Dear colleague,

The depolarization factor of your prolate silver particle follows from Gauss's continued fraction for a ratio of two hypergeometric functions. I derive the fraction from the power series, prove that it converges in the cut plane, and then evaluate it for one spheroid.

\paragraph{Premises.}
Let $a,b,c$ be complex, with $c\neq0,-1,-2,\dots$, and write $(x)_m=x(x+1)\cdots(x+m-1)$, $(x)_0=1$. For $|z|<1$ define
\begin{equation}\label{series}
F(a,b;c;z)=\sum_{m=0}^{\infty}t_m z^m,\qquad t_m=\frac{(a)_m(b)_m}{(c)_m\,m!},
\end{equation}
which is symmetric in $a$ and $b$. The operator $\theta=z\,d/dz$ multiplies $z^m$ by $m$. The rule $(m+1)(m+c)t_{m+1}=(m+a)(m+b)t_m$ therefore gives $\theta(\theta+c-1)F=z(\theta+a)(\theta+b)F$, that is,
\begin{equation}\label{ode}
(1-z)\,\theta^2F=\bigl[(a+b)z-c+1\bigr]\theta F+abz\,F .
\end{equation}
This linear equation has no finite singular point besides $0$ and $1$, and the series is analytic at $0$. Hence $F$ continues to a single-valued analytic function on the cut plane $D=\mathbb{C}\setminus[1,\infty)$. I use this branch, and principal values for all powers. By the identity theorem, a linear relation with polynomial coefficients proved near $z=0$ holds throughout $D$.

\paragraph{Contiguous relations.}
Call hypergeometric functions contiguous when their corresponding parameters differ by integers. The identities $(a+m)(a)_m=a(a+1)_m$ and $(c-1+m)/(c)_m=(c-1)/(c-1)_m$, applied term by term, give
\begin{equation}\label{shift}
\begin{aligned}
(\theta+a)F&=a\,F(a+1,b;c;z),\\
(\theta+b)F&=b\,F(a,b+1;c;z),\\
(\theta+c-1)F&=(c-1)\,F(a,b;c-1;z).
\end{aligned}
\end{equation}
In this paragraph take $a,b,c$ non-integer, so that no factor on the right vanishes. Given three contiguous functions, let $G$ be the hypergeometric function with the lowest first parameter, the lowest second parameter and the highest third parameter that occur among them, ordered by real part. By \eqref{shift}, each of the three is a polynomial in $\theta$ applied to $G$. Equation \eqref{ode} and its derivatives reduce every $\theta^nG$ to a combination of $G$ and $\theta G$ with coefficients rational in $a,b,c,z$. Three vectors in a space spanned by two are linearly dependent. Thus \emph{any three contiguous functions obey a linear relation with rational coefficients}.

The relation we need can be read from the series for all admissible parameters. For $m\ge1$ the coefficient of $z^m$ in $F(a,b+1;c+1;z)-F(a,b;c;z)$ is
\begin{equation}
\frac{(a)_m(b+1)_{m-1}}{m!\,(c)_{m+1}}\bigl[c(b+m)-b(c+m)\bigr]
=\frac{a(c-b)}{c(c+1)}\,\frac{(a+1)_{m-1}(b+1)_{m-1}}{(c+2)_{m-1}\,(m-1)!},
\end{equation}
because the bracket equals $m(c-b)$. The constant terms cancel, and summing over $m$ yields
\begin{equation}\label{contig}
F(a,b;c;z)=F(a,b+1;c+1;z)-\frac{a(c-b)}{c(c+1)}\,z\,F(a+1,b+1;c+2;z).
\end{equation}

\paragraph{Iteration.}
For $n=0,1,2,\dots$ define
\begin{equation}
f_{2n}=F(a+n,b+n;c+2n;z),\qquad f_{2n+1}=F(a+n,b+n+1;c+2n+1;z).
\end{equation}
Replacing $(a,b,c)$ in \eqref{contig} by $(a+n,b+n,c+2n)$ links $f_{2n},f_{2n+1},f_{2n+2}$. Replacing it by $(b+n,a+n-1,c+2n-1)$ and using the symmetry in the first two parameters links $f_{2n-1},f_{2n},f_{2n+1}$. Together these say that $y_j=f_j$ solves
\begin{equation}\label{rec}
y_{j-1}=y_j-k_jz\,y_{j+1},\qquad j\ge1,
\end{equation}
with
\begin{equation}\label{k}
k_{2n+1}=\frac{(a+n)(c-b+n)}{(c+2n)(c+2n+1)},\qquad
k_{2n}=\frac{(b+n)(c-a+n)}{(c+2n-1)(c+2n)} .
\end{equation}
For the ratios $r_j=y_j/y_{j-1}$ of a nonzero solution, \eqref{rec} reads $r_j=1/(1-k_jz\,r_{j+1})$. Applying this $N$ times expresses $r_1$ through $r_{N+1}$. Setting $r_{N+1}=1$ in that expression defines the approximant
\begin{equation}\label{approx}
C_N=\cfrac{1}{1-\cfrac{k_1z}{1-\cfrac{k_2z}{\ddots\cfrac{}{1-k_Nz}}}},\qquad C_0=1,
\end{equation}
where intermediate quotients are read with $1/0=\infty$ and $1/\infty=0$.

Two cases are settled at once. At $z=0$ both $C_N$ and $f_1/f_0$ equal $1$. If $k_{N+1}$ is the first vanishing coefficient, then $f_N=f_{N+1}$, the fraction terminates, and $f_1/f_0=C_N$ near $z=0$ and hence as meromorphic functions on $D$. From here on let $z\in D$, $z\neq0$, and all $k_j\neq0$. To prove $C_N\to f_1/f_0$, I compare the growth of $f_j$ with that of a second solution.

\paragraph{A fast-growing solution.}
Put $s=\sqrt{1-z}$, so that $\operatorname{Re}s>0$ on $D$ and $s\ne1$. Since $k_j\to1/4$, the limiting characteristic equation of \eqref{rec} is $z\lambda^2/4-\lambda+1=0$, with roots
\begin{equation}
\lambda_1=\frac{2}{1+s},\qquad \lambda_2=\frac{2}{1-s}.
\end{equation}
The condition $\operatorname{Re}s>0$ gives $|1+s|>|1-s|$, so $|\lambda_1|<|\lambda_2|$. The Poincar\'e--Perron theorem applies to a three-term recurrence whose outer coefficients never vanish, whose coefficients converge, and whose limiting roots have different moduli. It states that each root is the limit of successive ratios of some solution. These conditions hold here, so \eqref{rec} has a solution $g_j$ with $g_{j+1}/g_j\to\lambda_2$, and therefore
\begin{equation}\label{fast}
\lim_{j\to\infty}|g_j|^{1/j}=|\lambda_2| .
\end{equation}

\paragraph{The growth of $f_j$.}
For $\operatorname{Re}c>\operatorname{Re}b>0$ and $z\in D$, Euler's integral is
\begin{equation}
F(a,b;c;z)=K\int_0^1 t^{b-1}(1-t)^{c-b-1}(1-zt)^{-a}\,dt,\qquad
K=\frac{\Gamma(c)}{\Gamma(b)\Gamma(c-b)} .
\end{equation}
The substitution $t=u/(1+u)$ turns the integral into that of $u^{b-1}(1+u)^{a-c}(1+s^2u)^{-a}$ over $u>0$. Now turn the ray of integration to $u=v/s$ with $v>0$. During the turn neither $u$ nor $s^2u$ meets the negative real axis, because $|\arg s|<\pi/2$. The arcs at zero and infinity vanish in the limit, because $\operatorname{Re}b>0$ and $\operatorname{Re}(c-b)>0$. Cauchy's theorem then gives
\begin{equation}\label{rot}
F(a,b;c;z)=K\,s^{-b}\int_0^\infty v^{b-1}(1+v/s)^{a-c}(1+sv)^{-a}\,dv .
\end{equation}
For arbitrary admissible parameters, this absolutely convergent integral represents $f_{2n}$ once $n$ is so large that $b+n$ and $c-b+n$ have positive real parts.

Raising $n$ by one multiplies the integrand, with the power of $s$ included, by
\begin{equation}
h(v)=\frac{v/s}{(1+v/s)(1+sv)}=\frac{1}{s\,\bigl[(s+1/s)+(v+1/v)\bigr]} .
\end{equation}
Here $s+1/s$ has positive real part and $v+1/v\ge2$. The modulus of the bracket is thus smallest at $v=1$, which gives $|h(v)|\le|1+s|^{-2}$. The same step multiplies $K$ by
\begin{equation}
\frac{(c+2n)(c+2n+1)}{(b+n)(c-b+n)}\longrightarrow4 .
\end{equation}
It follows that $\limsup|f_{2n}|^{1/n}\le4/|1+s|^2$. The odd members $f_{2n+1}$ are the even ones with $(b+1,c+1)$ in place of $(b,c)$, so they obey the same bound. Hence
\begin{equation}\label{slow}
\limsup_{j\to\infty}|f_j|^{1/j}\le\frac{2}{|1+s|}=|\lambda_1| .
\end{equation}

\paragraph{Convergence.}
Suppose $f_0\neq0$ at the chosen $z$. For large $N$ put $\rho_N=f_{N+2}/g_{N+2}$. By \eqref{fast} and \eqref{slow},
\begin{equation}\label{rate}
\limsup_{N\to\infty}|\rho_N|^{1/N}\le q,\qquad q=\left|\frac{1-s}{1+s}\right|<1,
\end{equation}
so $\rho_N\to0$. The combination $y_j=f_j-\rho_Ng_j$ solves \eqref{rec}, has $y_0\neq0$ for large $N$, and has $y_{N+2}=0$. Equation \eqref{rec} at $j=N+1$ then gives $y_N=y_{N+1}$. This common value is nonzero, since two consecutive zeros would force $y_0=0$. Thus $r_{N+1}=1$ for this solution, which means $C_N=y_1/y_0$. Subtracting $f_1/f_0$ leaves
\begin{equation}
C_N-\frac{f_1}{f_0}=\rho_N\,\frac{f_1g_0-f_0g_1}{f_0\,(f_0-\rho_Ng_0)}\longrightarrow0 .
\end{equation}
We have obtained Gauss's continued fraction,
\begin{equation}\label{gauss}
\frac{F(a,b+1;c+1;z)}{F(a,b;c;z)}=\cfrac{1}{1-\cfrac{k_1z}{1-\cfrac{k_2z}{1-\cdots}}},
\end{equation}
with the coefficients \eqref{k}. It holds for $c\neq0,-1,-2,\dots$ at every $z$ off $[1,\infty)$ where $F(a,b;c;z)\neq0$, a condition that excludes the poles of the ratio. The error obeys $\limsup|C_N-f_1/f_0|^{1/N}\le q$.

\paragraph{Your spheroid.}
I model a silver inclusion in a memory oxide as an isolated, uncharged, ideally conducting spheroid in an unbounded, uniform, linear dielectric. Its semi-axes are $A,B,B$ with $A>B$, and its eccentricity is $e=\sqrt{1-B^2/A^2}$. A static field, equal to $E_0$ far away, points along the long axis. For a homogeneous ellipsoid whose permittivity is $\kappa$ times that of its host, the classical solution of Laplace's equation gives the uniform interior field $E_0/[1+(\kappa-1)L]$, with the depolarization factor
\begin{equation}
L=\frac{AB^2}{2}\int_0^\infty\frac{d\xi}{(\xi+A^2)^{3/2}(\xi+B^2)} .
\end{equation}
Continuity of the normal displacement makes the field just outside the tip $\kappa$ times the interior field. The conducting limit $\kappa\to\infty$ therefore gives $E_{\rm tip}=E_0/L$. Substituting $x=A/\sqrt{\xi+A^2}$, we find
\begin{equation}\label{depol}
L=(1-e^2)\int_0^1\frac{x^2\,dx}{1-e^2x^2}
=\frac{1-e^2}{e^2}\left(\frac{\operatorname{artanh}e}{e}-1\right),
\end{equation}
which depends on the shape and contains no material constant.

Set $z=e^2$. Since $(1/2)_m/(3/2)_m=1/(2m+1)$ and $(1)_m=m!$, the series \eqref{series} gives
\begin{equation}
\frac{\operatorname{artanh}e}{e}=\sum_{m=0}^\infty\frac{z^m}{2m+1}=F\bigl(\tfrac12,1;\tfrac32;z\bigr).
\end{equation}
Choose $a=c=1/2$ and $b=0$ in \eqref{gauss}. The denominator function is then $1$, so the fraction converges for every $0<e<1$. Both formulas \eqref{k} reduce to $k_j=j^2/(4j^2-1)$, beginning with $1/3$, $4/15$, $9/35$. Inserting \eqref{approx} in \eqref{depol} gives the rational approximants
\begin{equation}
L_N=\frac{1-z}{z}\,(C_N-1),\qquad L_1=\frac{1-z}{3-z},\qquad L_2=\frac{5(1-z)}{15-9z}.
\end{equation}
Here $s=B/A$, so the bound on the convergence factor is $q=(A-B)/(A+B)$.

Truncating the power series instead gives
\begin{equation}
S_N=(1-z)\sum_{m=0}^{N-1}\frac{z^m}{2m+3}.
\end{equation}
Its remainder lies between $(1-z)z^N/(2N+3)$, the first omitted term, and $z^N/(2N+3)$, a geometric majorant. Its convergence factor is therefore $z$. Because $q=z/(1+s)^2<z$, the fraction converges faster than the series for every prolate shape.

For the numerical illustration I assume the model semi-axes $A$ = 10 nm and $B$ = 2 nm. Then $z$ = 0.960 and $q$ = 0.667, and the closed form \eqref{depol} gives $L$ = 0.055821. The two approximations compare as follows.

\begin{center}
\begin{tabular}{rccc}
$N$ & $L_N$ & $1-L_N/L$ (\%) & $1-S_N/L$ (\%)\\
\hline
1 & 0.019608 & 64.9 & 76.1\\
2 & 0.031447 & 43.7 & 62.4\\
5 & 0.048051 & 13.9 & 40.3\\
10 & 0.054704 & 2.00 & 23.9\\
20 & 0.055800 & 0.0369 & 10.7
\end{tabular}
\end{center}

At $N=20$ the error of the fraction is less than a hundredth of that of the series. For this model particle the fraction gives you a tip enhancement $E_{\rm tip}/E_0$ of $1/L_{20}$ = 17.92, against $1/L$ = 17.91 from the closed form.

The error $1-L_N/L$ of the fraction stays below the error $1-S_N/L$ of the series at equal $N$ when I vary the long semi-axis $A$ with $B$ = 2 nm held fixed, as plotted for $N=5$, $10$ and $20$. Both errors grow as the spheroid lengthens, because $q$ and $z$ approach $1$, so a particle more slender than the marked one needs a larger $N$ for the same accuracy.

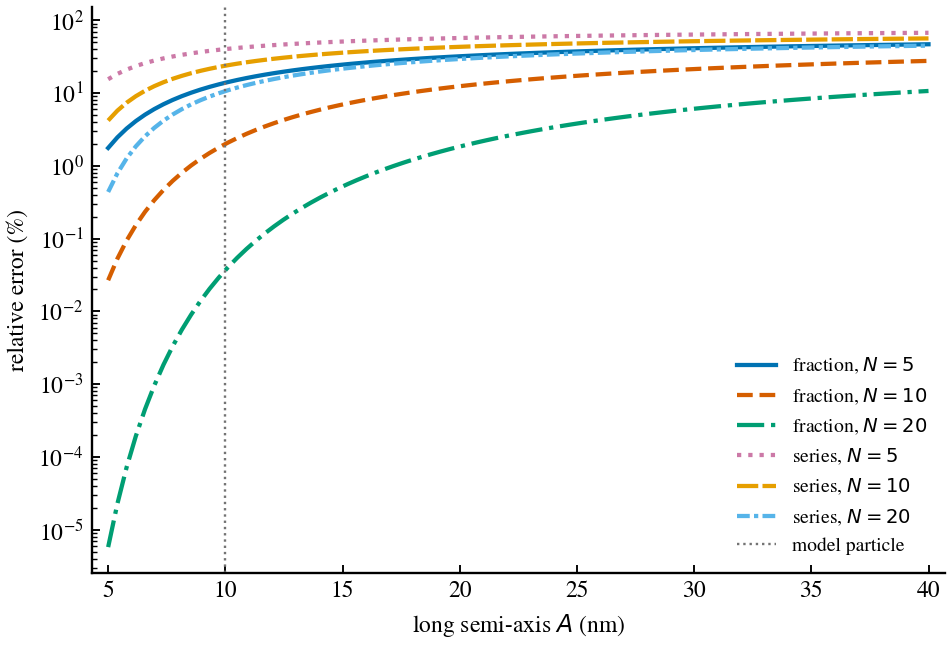

With best wishes,

Your colleague